In a magnet whose crystal lacks inversion symmetry, electrons with opposite wave vectors **k** and −**k** need not have the same energy. We computed this difference for a tight-binding model of a polar tetragonal ferromagnet, with round parameters that describe no particular material. As the magnetization direction **n** turns from [100] through [110] to [010] (Fig. 1a–c), the curve slides along with it and keeps its shape. Fourfold symmetry guarantees equal heights in (a) and (c), but not in (b), where **n** lies between the two equivalent axes. That (b) matches them too, to within reading accuracy, points to a simple law:

$$E(\mathbf{k})-E(-\mathbf{k}) \approx D\,\sin(\varphi_k-\varphi_n),$$

where $\varphi_k$ and $\varphi_n$ are the angles of **k** and **n** from [100], and $D$ is the height of the crest.

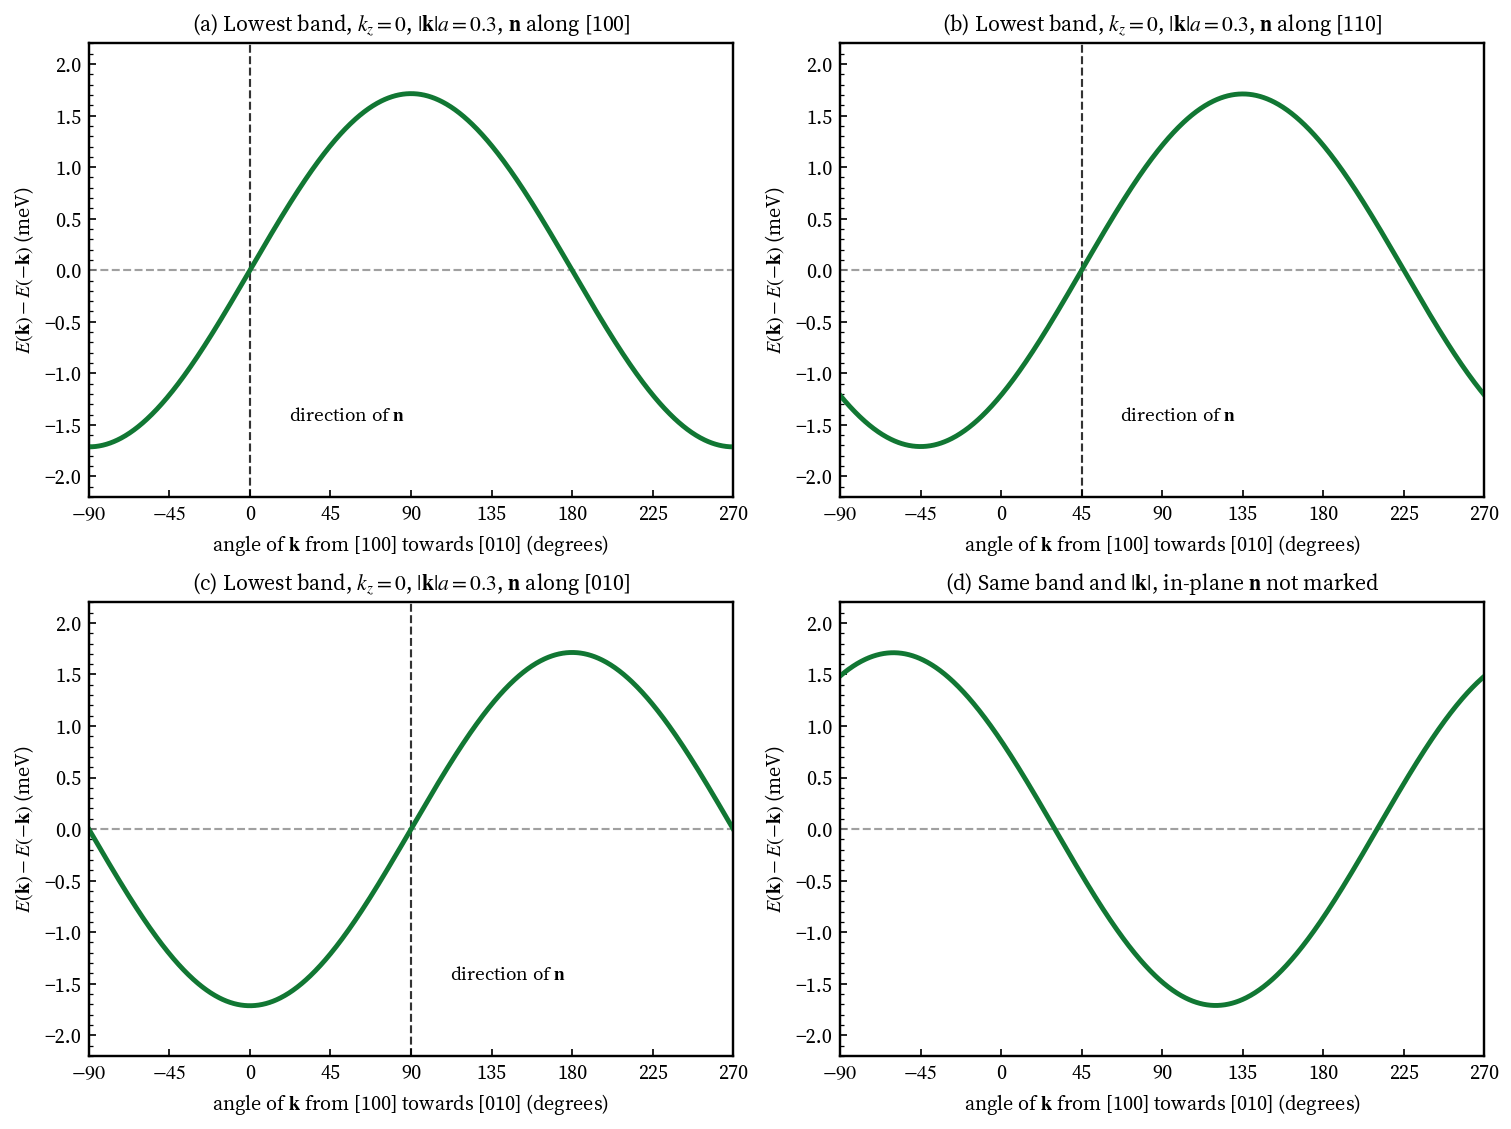

**Figure 1.** Energy difference between states at **k** and −**k** in the lowest band of the model, as **k** turns through a full circle in the plane $k_z=0$. The circle has radius $|\mathbf{k}|a=0.3$, where $a$ is the in-plane lattice constant. Vertical dashed lines in (a)–(c) mark the magnetization direction **n**; in (d) it also lies in the plane but is not marked. Horizontal dashed lines mark zero difference.

The law turns panel (d) into a compass. The curve crosses zero twice, once for **k** along **n** and once for **k** opposite to it. Panels (a)–(c) show which slope belongs to **n**, so the matching crossing in (d) gives the unmarked angle $\varphi_n$. The height at 0° provides an independent check: it should equal $-D\sin\varphi_n$, in sign as well as size.

The crest also yields the strength of the underlying coupling. Spin–orbit interaction in a polar crystal allows an energy term proportional to **k** and to the spin component perpendicular to it in the plane. Here the much larger exchange field holds the spin close to **n**, so this term shifts the energy by $C\,|\mathbf{k}|a\,\sin(\varphi_k-\varphi_n)$. Reversing **k** reverses the shift, and the plotted difference therefore contains it twice. With $D\approx1.7$ meV,

$$C\approx\frac{1.7\ \text{meV}}{2\times0.3}\approx2.8\ \text{meV}.$$

This estimate assumes that the term linear in **k** dominates at this small radius. On a circle with $|\mathbf{k}|a=0.1$, the crest should then be only about 0.6 meV high, while the zero crossings stay where they are.